\section*{Second harmonic from a reversible saturable contrast layer}

A sinusoidal exposure of period $p$, sent through a film that bleaches reversibly, leaves the film with a component of period $p/2$. Two exposures shifted by $p/2$ cancel the fundamental and keep that component. This guide derives its amplitude. At each \textbf{Predict} prompt, cover what follows and write down your answer first.

\subsection*{1. Premises and conventions}

\begin{enumerate}
\item The system is a model azobenzene polymer film of thickness $d$ on a resist. It holds $N$ photochromic units per volume, fixed in place. Each unit is assumed to be either in form A, which absorbs the exposing light with cross-section $\sigma$, or in form B, which is transparent to it.
\item Light converts A to B with quantum yield $\phi$ per absorbed photon. B returns to A thermally at rate $k$.
\item Light travels along the depth $z$ without reflection or lateral spreading, so each lateral position $x$ is treated separately. The resist receives the intensity at the exit face.
\item Dose is counted while the film is in its stationary state.
\item Absorbance is Napierian: the unbleached film transmits the fraction $e^{-A_0}$, with $A_0=\sigma N d$. The result is of first order in $A_0$.
\end{enumerate}

The incident intensity is
\begin{equation}
I(\theta)=sI_s(1+m\cos\theta),\qquad \theta=\frac{2\pi x}{p},\qquad s>0,\quad 0<m\le 1,
\label{eq:in}
\end{equation}
where $I_s$ is the saturation intensity found in the next step.

\subsection*{2. Why the absorbance saturates}

Let $n$ be the density of units in form A and $E=hc/\lambda$ the photon energy, with $\lambda$ the vacuum wavelength. At local intensity $J$, premises 1 and 2 give
\begin{equation}
\frac{dn}{dt}=k(N-n)-\frac{\phi\sigma J}{E}\,n .
\label{eq:rate}
\end{equation}

\textbf{Predict:} which intensity leaves half of the units in form A?

Setting the left side to zero gives
\begin{equation}
n=\frac{N}{1+J/I_s},\qquad I_s=\frac{Ek}{\phi\sigma}.
\label{eq:sat}
\end{equation}
Half of the units remain in form A at $J=I_s$. The stationary $n$ depends on the present intensity and not on earlier exposures. This is the sense in which the layer is reversible.

\subsection*{3. Transmission through the weak layer}

Write $y=J/I_s$ for the scaled intensity inside the film, $u=I/I_s$ for its value at the entrance, and $\zeta=\sigma N z$ for the scaled depth, which runs from 0 to $A_0$. The attenuation law $dJ/dz=-\sigma nJ$ becomes
\begin{equation}
\frac{dy}{d\zeta}=-\frac{y}{1+y},\qquad y(0)=u .
\label{eq:beer}
\end{equation}

Differentiating once more and using \eqref{eq:beer} again,
\begin{equation}
\frac{d^2y}{d\zeta^2}=-\frac{1}{(1+y)^2}\frac{dy}{d\zeta}=\frac{y}{(1+y)^3}.
\label{eq:second}
\end{equation}
Taylor's theorem with the Lagrange remainder then gives the exit value
\begin{equation}
y(A_0)=u-A_0\frac{u}{1+u}+\rho,\qquad \rho=\frac{A_0^2}{2}\,\frac{y_*}{(1+y_*)^3},
\label{eq:taylor}
\end{equation}
where $y_*$ is the value of $y$ at some depth inside the film. The derivative of $y/(1+y)^3$ is $(1-2y)/(1+y)^4$, so its maximum lies at $y=1/2$ and equals $4/27$. Hence
\begin{equation}
0\le\rho\le\frac{2A_0^2}{27}.
\label{eq:rho}
\end{equation}

To first order in $A_0$ we drop $\rho$. Since $u/(1+u)=1-1/(1+u)$, the transmitted intensity is
\begin{equation}
\frac{I_{\rm out}}{I_s}=u-A_0+\frac{A_0}{1+u}.
\label{eq:out}
\end{equation}

\textbf{Predict:} which of these three terms can contain a second harmonic?

The first term contains a constant and $\cos\theta$, and the second is constant. The second harmonic must come from the third term. With \eqref{eq:in} its denominator is
\begin{equation}
1+u=a+b\cos\theta,\qquad a=1+s,\qquad b=sm .
\label{eq:ab}
\end{equation}
Here $a-b=1+s(1-m)>0$, so $a>b>0$ and the denominator never vanishes.

\subsection*{4. Fourier series of the reciprocal}

We look for a number $r$ that factorises the denominator:
\begin{equation}
a+b\cos\theta=\frac{b}{2r}\left(1+r^2+2r\cos\theta\right).
\label{eq:factor}
\end{equation}
The $\cos\theta$ terms already agree. The constants agree if $br^2-2ar+b=0$. The two roots are $(a\pm R)/b$, with $R=\sqrt{a^2-b^2}$. Both are positive and their product is 1.

\textbf{Predict:} which root gives a convergent power series?

Because $R>0$, the roots differ, and the smaller one lies between 0 and 1. We take
\begin{equation}
r=\frac{a-R}{b},\qquad \frac1r=\frac{a+R}{b}.
\label{eq:r}
\end{equation}

Now set $q=re^{i\theta}$, so that $|q|<1$. The geometric series gives
\begin{equation}
\frac{1-q}{1+q}=1+2\sum_{j=1}^{\infty}(-q)^j .
\label{eq:geo}
\end{equation}
Multiplying numerator and denominator on the left by $1+q^*$ shows that its real part is $(1-r^2)/(1+r^2+2r\cos\theta)$. Taking real parts on both sides,
\begin{equation}
\frac{1-r^2}{1+r^2+2r\cos\theta}=1+2\sum_{j=1}^{\infty}(-r)^j\cos j\theta .
\label{eq:poisson}
\end{equation}

The prefactor follows from \eqref{eq:r}:
\begin{equation}
\frac{b(1-r^2)}{2r}=\frac12\left(\frac br-br\right)=\frac{(a+R)-(a-R)}{2}=R .
\label{eq:pref}
\end{equation}
Combining \eqref{eq:factor}, \eqref{eq:poisson} and \eqref{eq:pref},
\begin{equation}
\frac{1}{a+b\cos\theta}=\frac1R\left[1+2\sum_{j=1}^{\infty}(-r)^j\cos j\theta\right].
\label{eq:series}
\end{equation}

\subsection*{5. Reading off the harmonics}

Let $C_j$ be the coefficient of $\cos j\theta$ in $I_{\rm out}$, and $C_0$ its mean.

\textbf{Predict:} does the third term of \eqref{eq:out} raise or lower the fundamental, and what sign has the second harmonic?

Inserting \eqref{eq:series} into \eqref{eq:out} gives
\begin{equation}
C_0=I_s\left(s-A_0+\frac{A_0}{R}\right),\qquad
C_1=I_s\left(sm-\frac{2A_0r}{R}\right),
\label{eq:c01}
\end{equation}
\begin{equation}
\boxed{C_2=\frac{2A_0I_s\,r^2}{\sqrt{a^2-b^2}}}
\label{eq:c2}
\end{equation}
The third term of \eqref{eq:out} lowers the fundamental, because $(-r)^1$ is negative. The second harmonic is positive, because $(-r)^2$ is positive.

A limit checks the factor 2. For $s\to0$ we have $a\to1$ and $R\to1$. Since $r=b/(a+R)$, also $r\to sm/2$, so $C_2\to A_0I_ss^2m^2/2$. Directly, $1/(1+u)=1-u+u^2-\dots$, and the part $s^2m^2\cos^2\theta$ of $u^2$ contains $\tfrac12s^2m^2\cos2\theta$. The two agree.

\subsection*{6. Two exposures shifted by half a period}

Expose once with \eqref{eq:in}. Then move the light pattern by $p/2$, with film and resist fixed, and expose again for an equal counted time.

\textbf{Predict:} what does the shift do to $\cos\theta$ and to $\cos2\theta$?

The shift replaces $\theta$ by $\theta+\pi$, and
\begin{equation}
\cos j(\theta+\pi)=(-1)^j\cos j\theta .
\label{eq:shift}
\end{equation}
By \eqref{eq:sat}, the film follows the same transmission law in both exposures. Doses add, so the intensity averaged over the total counted time is
\begin{equation}
\bar I=\frac{I_{\rm out}(\theta)+I_{\rm out}(\theta+\pi)}{2}=C_0+C_2\cos2\theta+C_4\cos4\theta+\dots
\label{eq:avg}
\end{equation}
All odd harmonics cancel and $C_2$ is kept. The summed dose has twice the second-harmonic amplitude of one exposure, and also twice its mean.

Adding the two fractions gives the same average in closed form:
\begin{equation}
\frac{\bar I}{I_s}=s-A_0+\frac{A_0\,a}{a^2-b^2\cos^2\theta}.
\label{eq:closed}
\end{equation}
This depends on $\cos^2\theta$ and therefore has period $p/2$. For $A_0=0$ it is flat, so the modulation is due to the film.

\subsection*{7. A bound on the dropped term}

The remainder $\rho$ changes the second-harmonic coefficient by
\begin{equation}
\frac{\delta C_2}{I_s}=\frac1\pi\int_0^{2\pi}\rho\cos2\theta\,d\theta .
\label{eq:delta}
\end{equation}
The positive parts of $\cos2\theta$ integrate to 2 over the interval, and the negative parts to $-2$. As $\rho$ obeys \eqref{eq:rho},
\begin{equation}
\frac{|\delta C_2|}{I_s}\le\frac{2}{\pi}\,\frac{2A_0^2}{27}=\frac{4A_0^2}{27\pi}.
\label{eq:bound}
\end{equation}

\subsection*{8. Numerical illustration}

Take the model film at $\lambda=$ 365 nm, $s=$ 3 and $m=$ 0.95. The assumed parameters are $A_0=$ 0.1, $\sigma=$ 0.001 nm$^2$, $\phi=$ 0.2, $k=$ 1 s$^{-1}$ and $p=$ 400 nm. The results belong to this model.

\textbf{Predict:} before reading on, compute $a$, $b$, $R$ and $r$.

From \eqref{eq:ab} and \eqref{eq:r}, $a=$ 4.00, $b=$ 2.85, $R=$ 2.807 and $r=$ 0.4187. Equation \eqref{eq:c2} gives $C_2/I_s=$ 0.01249. Equation \eqref{eq:sat} gives $I_s=$ 2721 W/m$^2$, so $C_2=$ 34.0 W/m$^2$.

At equal $s$, a deeper modulation $m$ gives a larger second harmonic, and its maximum lies at a larger $s$. The curves show $C_2/I_s$ from \eqref{eq:c2} against the mean incident intensity $s$ for three values of $m$, with $A_0=$ 0.1 held fixed. Each rises to a single maximum and then falls, so more light does not always give more second harmonic.

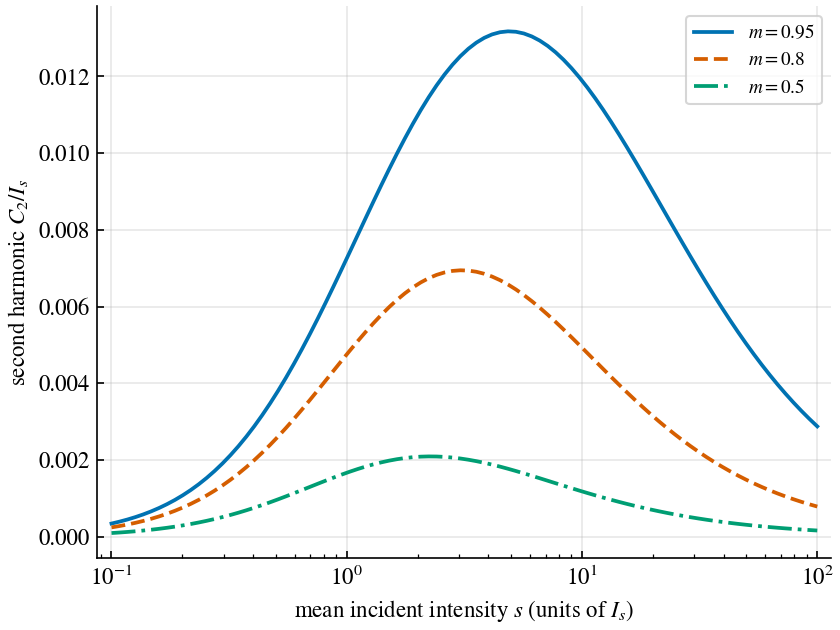

To test the first-order step, separate the variables in \eqref{eq:beer} and integrate. The exit value then satisfies
\begin{equation}
y+\ln y=u+\ln u-A_0 .
\label{eq:full}
\end{equation}
Solving this at each $\theta$ and projecting onto $\cos2\theta$ numerically gives $C_2/I_s=$ 0.01255. The difference from \eqref{eq:c2} respects the bound \eqref{eq:bound}, which here is 3.8\% of $C_2$.

In a single exposure the fundamental is $C_1/I_s=$ 2.82, larger than the second harmonic. After the shifted pair it is gone, and the component of period 200 nm remains with relative amplitude $C_2/C_0=$ 0.426\%.